## Contact errors in a van der Pauw Hall disc

**Premises.** A uniform, isotropic sheet of thickness $t$ forms a disc of diameter $D$. Contacts 1 (left), 2 (bottom), 3 (right) and 4 (top) sit a quarter of the circumference apart. Current $I$ enters at 1 and leaves at 3; the voltage is $V_2-V_4$, read without drawing current. Each contact is an equipotential. With the field $B$ along $\hat z$, the sheet current density $\mathbf K$ obeys

$$\mathbf E=R_s\mathbf K+r\,\hat z\times\mathbf K,\qquad r=\frac{R_HB}{t}.$$

The Hall signal is the part odd in the field, $V_H=\tfrac12[V(B)-V(-B)]$, to first order in $B$. Two contact defects are treated, each to leading order in its size:

- a strip contact of length $w\ll D$ along the edge;
- a point contact set inward from the edge by $a\ll D$.

### The signal as a sum over contacts

From here on $\mathbf K$ is the zero-field current for the feed 1→3, and $\mathbf K'$ the zero-field current for an auxiliary feed of $I$ from 2 to 4. Let $\mathbf K_B$ be the current for the feed 1→3 with the field on, and $\mathbf E$ its electric field. Since $\mathbf K'$ is free of divergence and has no net current at 1 and 3,

$$I(V_2-V_4)=\int\mathbf K'\cdot\mathbf E\,dA
=\int R_s\mathbf K'\cdot\mathbf K_B\,dA+r\int\mathbf K'\cdot(\hat z\times\mathbf K_B)\,dA .$$

In the first integral $R_s\mathbf K'$ is minus the gradient of a potential that is constant on each contact. The integral therefore depends on the fixed contact currents alone and drops out of $V_H$. In the second, $\mathbf K_B$ may be replaced by $\mathbf K$ to first order:

$$V_H=\frac rI\int\hat z\cdot(\mathbf K\times\mathbf K')\,dA .$$

Define the stream function $\psi$ by $\hat z\times\mathbf K=\nabla\psi$, with $\psi=+I/2$ on the free upper edge and $-I/2$ on the free lower edge. For contacts on the edge, with outward normal $\mathbf n$,

$$V_H=\frac rI\oint\psi\,\mathbf K'\cdot\mathbf n\,ds. \tag{1}$$

For point contacts, 2 and 4 each contribute $rI/2$, so the ideal signal is $V_0=rI$.

### An attempt that is wrong

**This attempt reaches a wrong answer.** All four contacts are strips of length $w$. For point feeds at 1 and 3, with the origin at the centre and $z=x+iy$,

$$K_x-iK_y=\frac I\pi\,\frac{D}{(D/2)^2-z^2}.$$

At contact 4, $z=iD/2$, the current density along the edge is

$$K_0=\frac{2I}{\pi D}.$$

Let $b=w/2$, and let $s$ run along strip 4 in the flow direction. Close to the strip the edge is straight and the distant flow is uniform. With $\zeta=s+in$, where $n$ is the distance into the sheet, the flow is $K_0\zeta/\sqrt{\zeta^2-b^2}$: tangential on the free edge, normal on the strip. The strip takes up current on its upstream half and returns it on the other, so on the strip

$$\psi=\frac I2-K_0\sqrt{b^2-s^2},\qquad \mathbf K'\cdot\mathbf n=\frac{I}{\pi\sqrt{b^2-s^2}} .$$

With $s=b\sin\theta$, contact 4 contributes to (1)

$$\frac rI\left[\frac{I^2}{2}-\frac{K_0I}{\pi}\int_{-\pi/2}^{\pi/2}b\cos\theta\,d\theta\right]
=V_0\left[\frac12-\frac{2w}{\pi^2D}\right].$$

Contact 2 contributes $V_0/2$, and contacts 1 and 3 contribute nothing. The attempt concludes

$$V_H=V_0\left(1-\frac{2w}{\pi^2D}\right)\qquad\textbf{(wrong)}.$$

### The symptom

A half-turn of the disc exchanges contacts 2 and 4. It reverses both feeds, so $\psi$ and $\mathbf K'\cdot\mathbf n$ both change sign between opposite edge points, and their product does not. Equal strips at 2 and 4 must therefore contribute equally to (1). The attempt gives them unequal shares.

The current contacts show the same fault. Exchanging $\mathbf K$ and $\mathbf K'$ in the area integral changes its sign and nothing else. A strip thus costs the same fraction whether it carries the current or senses the voltage, yet the attempt charges contacts 1 and 3 nothing.

### The faulty line

The fault is the line "Contact 2 contributes $V_0/2$, and contacts 1 and 3 contribute nothing." It treats three strips as points. The loss found for contact 4 is right for that one contact, but it was quoted as the total.

### The mended derivation

**Strips.** By the half-turn, contacts 2 and 4 each lose $2w/(\pi^2D)$ of $V_0$.

At contact 3, let $s$ run upward. The feed current leaves through the strip, and the auxiliary current flows upward past it:

$$\psi=\frac I\pi\arcsin\frac sb,\qquad \mathbf K'\cdot\mathbf n=-\frac{K_0s}{\sqrt{b^2-s^2}} .$$

Its contribution to (1) is

$$-\frac{rK_0}{\pi}\int_{-\pi/2}^{\pi/2}\theta\,b\sin\theta\,d\theta
=-\frac{rK_0w}{\pi}=-V_0\frac{2w}{\pi^2D}.$$

Contact 1 gives the same by the half-turn. The sum over all four is

$$\boxed{V_H=V_0\left(1-\frac{8w}{\pi^2D}\right)}$$

**Displaced points.** At contact 4, a depth $a$ below the edge, $\psi=I/2-K_0a$; at contact 2, $\psi=-I/2+K_0a$. The auxiliary feed now starts and ends at these points, so they contribute $(r/I)\,I(\psi_4-\psi_2)=V_0(1-2K_0a/I)$.

Around an inset current contact $\psi$ is not single-valued. A cut from the contact to the edge, of length $a$, restores a single value on each side, with a jump $I$ across it. The auxiliary current $K_0a$ crosses this cut, and the two sides together add $-(r/I)\,I\,K_0a=-V_0K_0a/I$. Contacts 1 and 3 supply two such terms, so

$$\boxed{V_H=V_0\left(1-\frac{4K_0a}{I}\right)=V_0\left(1-\frac{8a}{\pi D}\right)}$$

In both cases one contact accounts for a quarter of the total.

### Size of the error

Take a lithographic germanium disc that meets the premises, with $D=$ 200 µm and strips of $w=$ 5 µm. For comparison, take point contacts inset by $a=$ 5 µm on the same disc.

| Defect | Loss from one contact | Loss from four contacts |
|---|---|---|
| strip along the edge | 0.507 % | 2.03 % |
| point set inward | 1.59 % | 6.37 % |

For the strips, the attempt leaves out 1.52 % of $V_0$, three quarters of the loss.

The inset $a$ of all four point contacts is varied at fixed $D=$ 200 µm, and the leading-order loss $8a/(\pi D)$ is compared with the full loss, in which $K_0a$ is replaced by the actual current passing between a contact and the edge. The curves merge at small inset and then separate: at $a=$ 40 µm the full loss is 56.0 %, against 50.9 % at leading order.

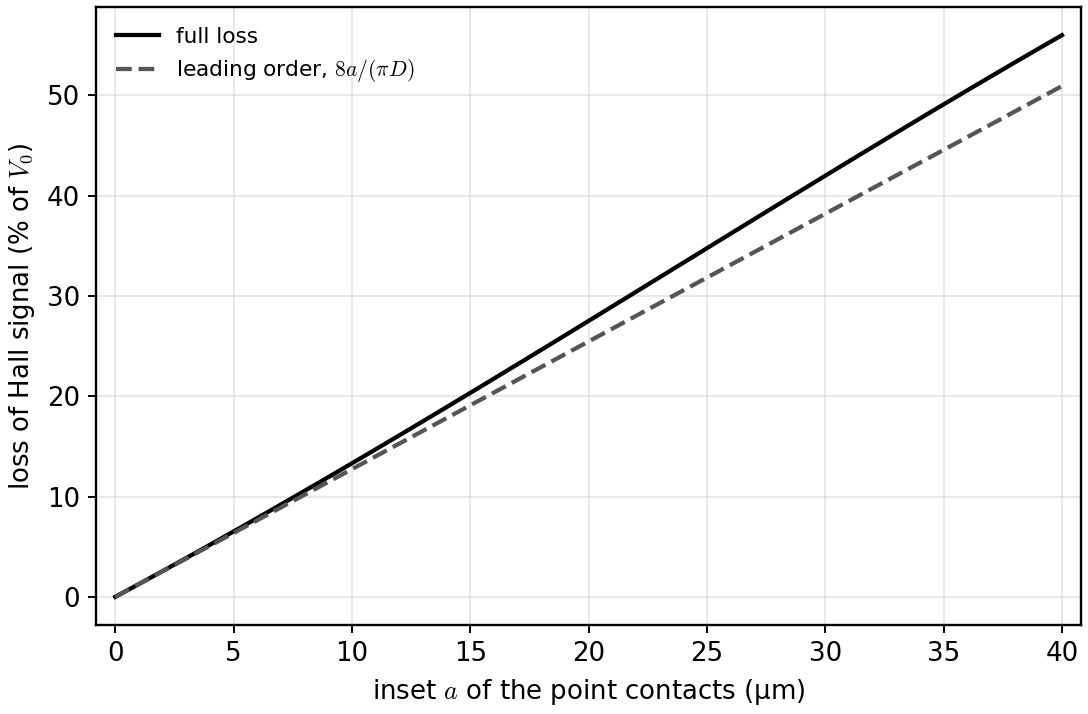

The omission carries over to the carrier density. For one carrier type with $|R_H|=1/(ne)$, the sheet density is $nt=I|B|/(e|V_0|)$. Dividing the measured $V_H$ by the attempt's factor $1-2w/(\pi^2D)$ still gives too small a $V_0$. The resulting sheet density is too high by the fraction

$$\frac{1-2w/(\pi^2D)}{1-8w/(\pi^2D)}-1,$$

which is 1.55 % for this disc. Dividing by $1-8w/(\pi^2D)$ instead removes the contact error to first order in $w/D$.